Inferring two etch rates from a bevelled oxide wall

Model and conventions

Thermal oxide of thickness d lies on a substrate that does not etch. Above it are thin phosphosilicate glass (PSG) and a resist mask with a long straight edge. In buffered HF the oxide etches isotropically at a constant rate v₁, and the PSG is undercut laterally at a constant rate v₂ > v₁. PSG thickness and clearing time are set to zero. At t = 0 the oxide surface is bare up to the mask edge, x = 0. The coordinate x runs under the mask, and z runs down from the oxide surface. θ is the acute angle between wall and substrate, measured inside the oxide.

Problem

These readings were made up for the exercise and rounded to the nearest ten nanometres. a is the position of the wall's top edge and b that of its foot. Both include the same unknown scale offset x₀.

t (s) | a (nm) | b (nm)
360 | 2540 | 630
420 | 2970 | 1000
480 | 3340 | 1410
540 | 3760 | 1830
600 | 4150 | 2200

Each position has an independent standard error σ = 15 nm. The thickness is d = 500 ± 5 nm, with an independent error. Times are taken as error-free. Find v₂, θ and v₁ with their standard errors.

Solution

1. Wall shape. The PSG front bares surface point s at time s/v₂. Etching from there reaches (x, z) at

T(s) = s/v₂ + √((x − s)² + z²)/v₁.

The earliest arrival counts. T is convex in s, and dT/ds = 0 gives (x − s)/√((x − s)² + z²) = v₁/v₂. Call this ratio sin θ. Then s = x − z tan θ, and the arrival time is

t = x/v₂ + z cos θ/v₁, so x = v₂t − z cot θ.

This is a straight wall at angle θ to the substrate, with

sin θ = v₁/v₂.

The solution needs s ≥ 0. At the foot, z = d, this means t ≥ d/(v₁ cos θ); from then on the whole wall is straight.

2. Fit. If the whole wall is straight, a = x₀ + v₂t and b = a − w, with w = d cot θ. Both edges move at v₂. With n = 5 times, mean t̄ and S = Σ(tᵢ − t̄)², least squares gives

v₂ = Σ(tᵢ − t̄)(aᵢ + bᵢ)/(2S) = 6.650 nm/s
w = ā − b̄ = 1938.0 nm.

Hence

θ = arctan(d/w) = 14.47°
v₁ = v₂ sin θ = v₂d/√(d² + w²) = 1.661 nm/s.

Check: d/(v₁ cos θ) = 311 s, which is earlier than the first reading, so the straight-wall formula applies to every row.

The two fitted lines are parallel, with the top edge a constant w = 1938.0 nm ahead of the foot. They give the positions of both edges against time, including the offset x₀, for the common slope v₂ = 6.650 nm/s. The readings a and b, drawn as points, lie close to their lines.

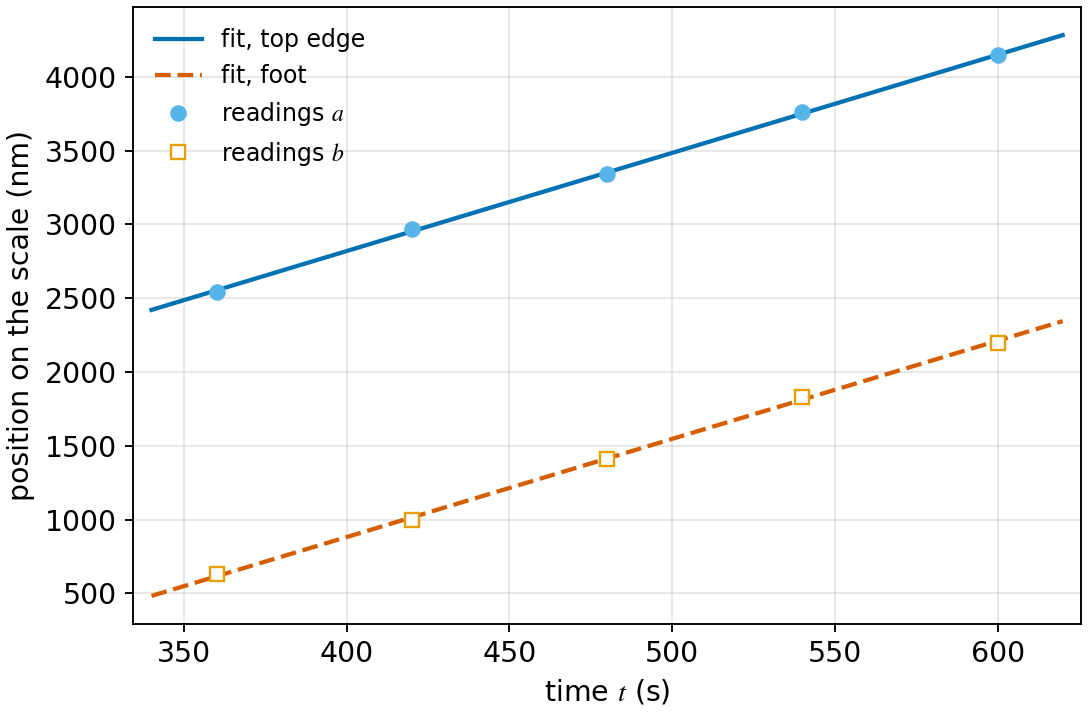

3. Errors. The fit is linear in the readings, so

δv₂ = σ/√(2S) = 0.056 nm/s
δw = σ√(2/n) = 9.5 nm.

An error in aᵢ shifts v₂ and w with weights (tᵢ − t̄)/(2S) and 1/n; for bᵢ the second weight changes sign. The products cancel in pairs, so v₂ and w are uncorrelated.

Differentiating θ and ln v₁ gives, to first order,

dθ = sin θ cos θ (dd/d − dw/w)
dv₁/v₁ = dv₂/v₂ + cos²θ (dd/d − dw/w).

Independent errors add in squares:

δθ = sin θ cos θ √((δd/d)² + (δw/w)²)
(δv₁/v₁)² = (δv₂/v₂)² + cos⁴θ [(δd/d)² + (δw/w)²].

Result

v₂ = 6.650 ± 0.056 nm/s
θ = 14.47 ± 0.15°
v₁ = 1.661 ± 0.022 nm/s

The thickness error makes the largest of the three contributions to δv₁. For these data, a better value of d therefore has more to offer than better edge positions can through either v₂ or w alone.